# Polaron hopping between Hf sites: the barrier when the coupling depends on distance

An electron polaron that moves adiabatically between two equivalent sites, with reorganisation energy $\Lambda$ and electronic coupling $J$, meets the barrier

$$
E_0(\Lambda,J)=\frac{\Lambda}{4}\left(1-\frac{2J}{\Lambda}\right)^2,\qquad 0<2J<\Lambda. \tag{1}
$$

One assumption behind this formula is that $J$ does not depend on the distance between the two sites. This page drops that assumption for a model of two neighbouring Hf sites in HfO₂. If $J$ changes with slope $g$ as the sites approach against a spring of stiffness $k$, the barrier falls by $(g^2/2k)(1-4J^2/\Lambda^2)$ to first order in $1/k$. We derive this correction, find the next term, and evaluate both for assumed parameters.

## Model and conventions

The electron occupies two orthonormal orbitals, $|L\rangle$ and $|R\rangle$, one on each Hf site. The nuclei are classical, and the electron stays in the lowest eigenstate of each geometry. The barrier is the least rise in energy that a path from one minimum to the other requires. The sites are equivalent in the sense that a symmetry operation of the model exchanges them.

The lattice has two coordinates:

- The dimensionless transfer coordinate $q$ is odd under the exchange. It carries the distortion of the oxygen surroundings from the left site ($q=-1$) to the right site ($q=+1$).
- The length $y$ is even under the exchange. It is the shortening of the Hf–Hf distance, so $y>0$ means that the two ions have approached. Its stiffness is $k$.

The lattice is harmonic, and the site energies are linear in the displacements. Symmetry then forbids a product $qy$ in the elastic energy, and it makes the force along $y$ the same for an electron held on either site. We absorb that force in the origin of $y$, so that $y=0$ is the relaxed spacing for an electron held on one site. The coupling is taken to depend on $y$ and not on $q$. In the basis $|L\rangle,|R\rangle$ the Hamiltonian is

$$
H=\begin{pmatrix}\frac{\Lambda}{4}(q+1)^2 & -J(y)\\ -J(y) & \frac{\Lambda}{4}(q-1)^2\end{pmatrix}+\frac12ky^2 . \tag{2}
$$

At $q=-1$ the two diagonal entries differ by $\Lambda$. The reorganisation energy is thus the cost of moving the electron to the other site while the lattice keeps the geometry relaxed around the first. The orbital phases are chosen so that $J_0=J(0)$ is positive, and we abbreviate

$$
r=\frac{2J_0}{\Lambda}.
$$

The lower eigenvalue of (2) is the adiabatic surface

$$
E(q,y)=\frac{\Lambda}{4}(q^2+1)-\sqrt{\frac{\Lambda^2q^2}{4}+J(y)^2}+\frac12ky^2 . \tag{3}
$$

At $q=0$ the two eigenvalues are split by $2|J|$.

## Where the assumption enters

Write the electronic state as $\cos(\theta/2)|L\rangle+\sin(\theta/2)|R\rangle$ and define the bond order $b=\sin\theta$, which is twice the product of the two amplitudes. It is 0 for an electron on one site and 1 for an electron shared equally and in phase. The expectation value of (2) in this state is

$$
\langle H\rangle=\frac{\Lambda}{4}(q+\cos\theta)^2+\frac{\Lambda}{4}b^2-J(y)\,b+\frac12ky^2 . \tag{4}
$$

By the variational principle, minimising (4) over $\theta$ returns (3). The minima of the adiabatic surface can therefore be found by minimising (4) over $\theta$, $q$ and $y$ in any order, and we start with the lattice. The first term vanishes at $q=-\cos\theta$, whatever the function $J(y)$ is.

**The assumption enters in the minimisation over $y$.** If $J(y)=J_0$, the spring is the one term that contains $y$. Its minimum lies at $y=0$ for every electronic state, and the spacing drops out of the problem. What remains is

$$
U_0(b)=\frac{\Lambda}{4}b^2-J_0b . \tag{5}
$$

As $\theta$ runs from 0 to $\pi$, the electron passes from left to right, and $b$ rises from 0 to 1 and falls back to 0. For $r<1$ the function (5) is least at $b=r$. This value is reached at two angles, which give two minima at $q=\mp\sqrt{1-r^2}$ with energy $-J_0^2/\Lambda$. Halfway between them, at $q=0$ and $b=1$, the energy is $\Lambda/4-J_0$. The difference is

$$
\frac{\Lambda}{4}-J_0+\frac{J_0^2}{\Lambda}=\frac{\Lambda}{4}(1-r)^2,
$$

which is (1). Below, $E_0$ without arguments means this value.

In either minimum the electron has the weight $\frac12\left(1+\sqrt{1-r^2}\right)$ on the site that it favours. At $r=1$ this weight is $\frac12$, the two minima merge and the barrier vanishes. For $r\ge1$ there is a single minimum at $q=0$, the electron no longer localises on one site, and (1) does not apply.

Equation (4) also shows what the assumption removes. When $J$ depends on $y$, the electron exerts the force $b\,\mathrm dJ/\mathrm dy$ along $y$. This force is proportional to the bond order, so it is stronger at the midpoint ($b=1$) than in the minima ($b=r$). The lattice yields more at the midpoint, and the two energies whose difference is the barrier drop by different amounts.

## A coupling linear in the distance

Keep the first term of the Taylor series of the coupling,

$$
J(y)=J_0+gy,\qquad E_P=\frac{g^2}{2k}.
$$

The terms of (4) that contain $y$ can be completed to a square:

$$
\frac12ky^2-gby=\frac{k}{2}\left(y-\frac{gb}{k}\right)^2-E_Pb^2 .
$$

The spacing relaxes to $y=gb/k$, and $E_P$ is the energy gained by this relaxation at full bond order. The gain is quadratic in $b$, as is the first term of (5), so the two combine:

$$
U(b)=\frac{\Lambda^*}{4}b^2-J_0b,\qquad \Lambda^*=\Lambda-4E_P . \tag{6}
$$

This is (5) with $\Lambda^*$ in place of $\Lambda$. For $2J_0<\Lambda^*$ the minima lie at $b=2J_0/\Lambda^*$ and have the energy $E_m=-J_0^2/\Lambda^*$. The midpoint has the energy $E_\ddagger=\Lambda^*/4-J_0$. Their difference is

$$
E_{\mathrm{lin}}=\frac{\Lambda^*}{4}\left(1-\frac{2J_0}{\Lambda^*}\right)^2 . \tag{7}
$$

With two lattice coordinates we must still show that no path has a lower barrier and that one path attains this one. Every path between the minima crosses the line $q=0$. On that line (3) equals $\Lambda/4-|J_0+gy|+ky^2/2$, whose least value is $E_\ddagger$, at $y=g/k$. No path can therefore stay below $E_\ddagger$.

Now take the path $q=-\cos\theta$, $y=(g/k)\sin\theta$, an arc of an ellipse through both minima. Along it the lower eigenvalue does not exceed $U$, because $U$ is an expectation value of $H$. Between the minima $U$ does not exceed $E_\ddagger$. This path attains the bound, so (7) is the barrier of the linear model. The same argument with $g=0$ applies to (1).

The end of localisation moves as well. The two minima now merge at

$$
2J_0=\Lambda-4E_P , \tag{8}
$$

which is a smaller coupling than the $2J_0=\Lambda$ of the constant-coupling model.

## The first correction

Multiplied out, (7) reads

$$
E_{\mathrm{lin}}=\frac{\Lambda}{4}-E_P-J_0+\frac{J_0^2}{\Lambda-4E_P}.
$$

To first order in $E_P$ the last term is $J_0^2/\Lambda+r^2E_P$. Hence $E_{\mathrm{lin}}=E_0+\delta_1+O(E_P^2)$, with

$$
\boxed{\;\delta_1=-E_P\,(1-r^2)=-\frac{g^2}{2k}\left(1-\frac{4J_0^2}{\Lambda^2}\right)\;} \tag{9}
$$

The two parts of (9) are the relaxation energy $-E_Pb^2$ at the midpoint, where $b=1$, minus the same quantity in a minimum, where $b=r$. For $r<1$ the correction lowers the barrier, and its magnitude is less than $E_P$. It does not depend on the sign of $g$, since the ions move in whichever direction strengthens the coupling.

Relative to the uncorrected barrier the correction is

$$
\frac{\delta_1}{E_0}=-\frac{4E_P}{\Lambda}\,\frac{1+r}{1-r}. \tag{10}
$$

As $r$ approaches 1, the barrier $E_0$ vanishes as $(1-r)^2$ while $\delta_1$ vanishes as $1-r$, so their ratio grows without bound. A small value of $4E_P/\Lambda$ is therefore not enough to make the relative correction small. The condition for that is $4E_P(1+r)\ll\Lambda(1-r)$.

## The next term: curvature of the coupling

To see at which order the curvature of $J(y)$ enters, let the coupling be any smooth function, with slope $g$ and second derivative $J''$ at $y=0$. At fixed $y$ the problem in $q$ is the constant-coupling one. Provided that $0<2J(y)<\Lambda$, the midpoint and the minima then have the energies $f(y)+ky^2/2$, with

$$
f_\ddagger(y)=\frac{\Lambda}{4}-J(y),\qquad f_m(y)=-\frac{J(y)^2}{\Lambda}.
$$

Each energy is stationary where $ky=-\mathrm df/\mathrm dy$. Let primes denote derivatives at $y=0$. Iterating this condition in powers of $1/k$ gives $y=-f'/k+f'f''/k^2+O(k^{-3})$, and the stationary energy is

$$
f(0)-\frac{f'^2}{2k}+\frac{f'^2f''}{2k^2}+O(k^{-3}). \tag{11}
$$

For the midpoint, $f'=-g$ and $f''=-J''$. For the minima, $f'=-rg$ and $f''=-2g^2/\Lambda-rJ''$. Subtracting the two versions of (11) reproduces (9) at order $1/k$, so the first correction holds for any smooth $J(y)$. At order $1/k^2$ the difference is

$$
\delta_2=\frac{4r^2E_P^2}{\Lambda}-E_P\,\frac{J''}{k}\,(1-r^3). \tag{12}
$$

The first part is contained in the linear result (7). The second part comes from the curvature and is of the same order in $1/k$. When $J''\neq0$, equation (7) is thus correct through first order and misses part of the second.

## An exponential coupling in closed form

For the numerical model we take a coupling that decays exponentially with distance, with decay length $\ell$:

$$
J(y)=J_0\,e^{y/\ell},\qquad \kappa=k\ell^2 .
$$

Then $g=J_0/\ell$, $E_P=J_0^2/2\kappa$ and $J''/k=J_0/\kappa$. The stiffness and the decay length affect the barrier through the single energy $\kappa$.

With $s=y/\ell$, the stationarity conditions for the midpoint and the minima are

$$
\kappa s_\ddagger=J_0e^{s_\ddagger},\qquad \kappa s_m=\frac{2J_0^2}{\Lambda}e^{2s_m}. \tag{13}
$$

The exponential outgrows the spring at large $y$, so this model is meant for the neighbourhood of $y=0$. We take the local solutions that tend to $s=0$ as $\kappa\to\infty$. In terms of the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$ with $W\ge-1$, they are

$$
s_\ddagger=-W\!\left(-\frac{J_0}{\kappa}\right),\qquad s_m=-\frac12W\!\left(-\frac{4J_0^2}{\Lambda\kappa}\right).
$$

By (13), $J=\kappa s_\ddagger$ at the midpoint and $J^2/\Lambda=\kappa s_m/2$ in the minima. The barrier is therefore

$$
E_{\mathrm{exp}}=\frac{\Lambda}{4}+\frac{\kappa}{2}\left(s_\ddagger^2-2s_\ddagger-s_m^2+s_m\right). \tag{14}
$$

The curvature of (3) along $q$ at the midpoint is $\Lambda/2-\Lambda^2/4J$. It is negative while the relaxed coupling there is below $\Lambda/2$, and it vanishes at $J=\Lambda/2$. At that point both conditions (13) give $s=\Lambda/2\kappa$, which lies on the principal branch for both if $\Lambda<\kappa$. The minima then merge with the midpoint when $J_0$ reaches

$$
J_c=\frac{\Lambda}{2}\,e^{-\Lambda/2\kappa}. \tag{15}
$$

Equation (14) holds for $\Lambda<\kappa$ and $0<J_0<J_c$.

## Size of the correction for the Hf pair

The four parameters below are assumed round values for the model pair. All numbers that follow belong to this model and are not measured properties of HfO₂.

| Assumed parameter | Value |
|---|---|
| Reorganisation energy $\Lambda$ | 1.0 eV |
| Coupling at the reference spacing, $J_0$ | 0.2 eV |
| Decay length $\ell$ | 0.5 Å |
| Stiffness $k$ of the Hf–Hf spacing | 10 eV/Å² |

They give $r$ = 0.40, $g$ = 0.40 eV/Å, $\kappa$ = 2.5 eV and $E_P$ = 8.0 meV. The conditions for (7) and (14) are both met.

| Treatment | Barrier (meV) | Change from $E_0$ (meV) |
|---|---|---|
| Constant coupling, (1) | 90.00 | 0 |
| First order, $E_0+\delta_1$ | 83.28 | -6.72 |
| Linear coupling, (7) | 83.32 | -6.68 |
| Second order, $E_0+\delta_1+\delta_2$ | 82.72 | -7.28 |
| Exponential coupling, (14) | 82.65 | -7.35 |

**The first correction lowers the barrier by 6.7 meV, or 7.5 %.** It accounts for 91 % of the whole change in the exponential model. The second-order term is -0.56 meV, less than a tenth of the first in magnitude, and its curvature part outweighs its other part. All higher orders together lower the barrier by a further 0.07 meV.

In the exponential model the Hf–Hf distance is shorter than the reference spacing by 0.017 Å in the minima and by 0.044 Å at the midpoint. The coupling accordingly rises from 207 meV to 218 meV on the way to the top of the barrier.

At $T$ = 300 K the thermal energy $k_BT$ is 25.9 meV. The first correction multiplies the Boltzmann factor of the barrier by $\exp(-\delta_1/k_BT)$ = 1.30. With the whole change of the exponential model the multiplier is 1.33.

### Dependence on the assumed parameters

At fixed $\Lambda$ and $J_0$, the correction $\delta_1$ is proportional to $1/k\ell^2$. Halving the stiffness doubles it, and halving the decay length multiplies it by four. The dependence on $J_0$ is shown below, with $\Lambda$, $k$ and $\ell$ unchanged and three further assumed couplings.

| $J_0$ (eV) | $E_0$ (meV) | $\delta_1$ (meV) | $-\delta_1/E_0$ (%) | $E_{\mathrm{exp}}$ (meV) |
|---|---|---|---|---|
| 0.1 | 160.0 | -1.9 | 1.2 | 158.0 |
| 0.2 | 90.0 | -6.7 | 7.5 | 82.7 |
| 0.3 | 40.0 | -11.5 | 28.8 | 27.1 |
| 0.4 | 10.0 | -11.5 | 115.2 | 0.3 |

The relative correction grows with $J_0$, because both $E_P$ and the factor $(1+r)/(1-r)$ in (10) grow. In the last row $|\delta_1|$ exceeds $E_0$, so the first-order estimate of the barrier is negative, while (14) still gives a positive value. That row lies just below the end of localisation, which (15) places at $J_c$ = 0.409 eV. The constant-coupling model places it at $\Lambda/2$ = 0.500 eV.

The lowering of the barrier grows as $J_0^2$ at weak coupling, reaches its largest value and shrinks again before localisation ends. The plot shows the change from $E_0$ in the four treatments for couplings up to $J_c$, with $\Lambda$ = 1.0 eV and $\kappa$ = 2.5 eV held fixed. The sum $\delta_1+\delta_2$ follows the exponential result closely up to about $J_0$ = 0.3 eV, while near $J_c$ both the first and the second order overestimate the lowering.

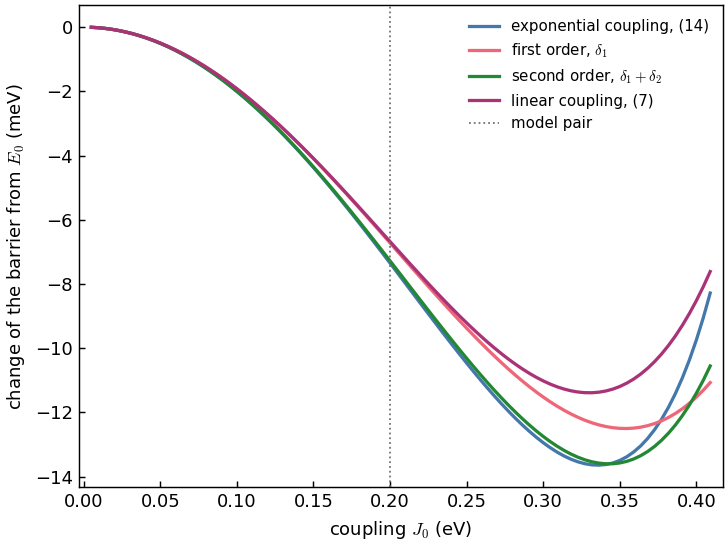

## Which coupling to insert in the simple formula

Once $J$ varies along the path, the value to use in (1) has to be chosen. To first order in $1/k$ the relaxed spacing is $y=gb/k$, so the couplings in the minima and at the midpoint are

$$
J_m=J_0+2rE_P,\qquad J_\ddagger=J_0+2E_P .
$$

The slope of (1) is $\partial E_0/\partial J=-(1-r)$. Inserting $J_m$ in (1) therefore changes the barrier by $-2r(1-r)E_P$, and inserting $J_\ddagger$ changes it by $-2(1-r)E_P$. Compared with (9), the first choice is too high by $(1-r)^2E_P$ and the second is too low by the same amount. The two errors cancel for the mean coupling, and the barrier is

$$
E_0\!\left(\Lambda,\frac{J_m+J_\ddagger}{2}\right)+O(k^{-2}). \tag{16}
$$

Here $\Lambda$ is the reorganisation energy defined by (2), not $\Lambda^*$. Equation (16) includes the first correction without separate knowledge of $g$ and $k$.

For the model pair, with the relaxed couplings of the exponential model, (1) gives 85.86 meV with $J_m$ and 79.39 meV with $J_\ddagger$. With their mean it gives 82.59 meV, against 82.65 meV from (14).

## Premises that remain

The correction (9) rests on two equivalent sites with orthonormal orbitals, classical nuclei on the lower adiabatic surface, a harmonic lattice, site energies linear in the displacements, and $0<r<1$. It is the term of order $1/k$ in the barrier for a coupling that is a smooth function of the spacing.

Independence of $J$ from $q$ is a separate premise. The exchange symmetry forbids a term linear in $q$, but it allows a term $J_2q^2$, which would add $-J_2q^2b$ to (4). To first order in $J_2$, each stationary energy shifts by this term evaluated at the unperturbed point. The shift is zero at the midpoint and $-J_2r(1-r^2)$ in the minima, so the barrier changes by $J_2r(1-r^2)$. This change adds to $\delta_1$ and matches it in magnitude when $|J_2|=E_P/r$, which is 20 meV for the model pair. The barriers tabulated above are those for $J_2=0$.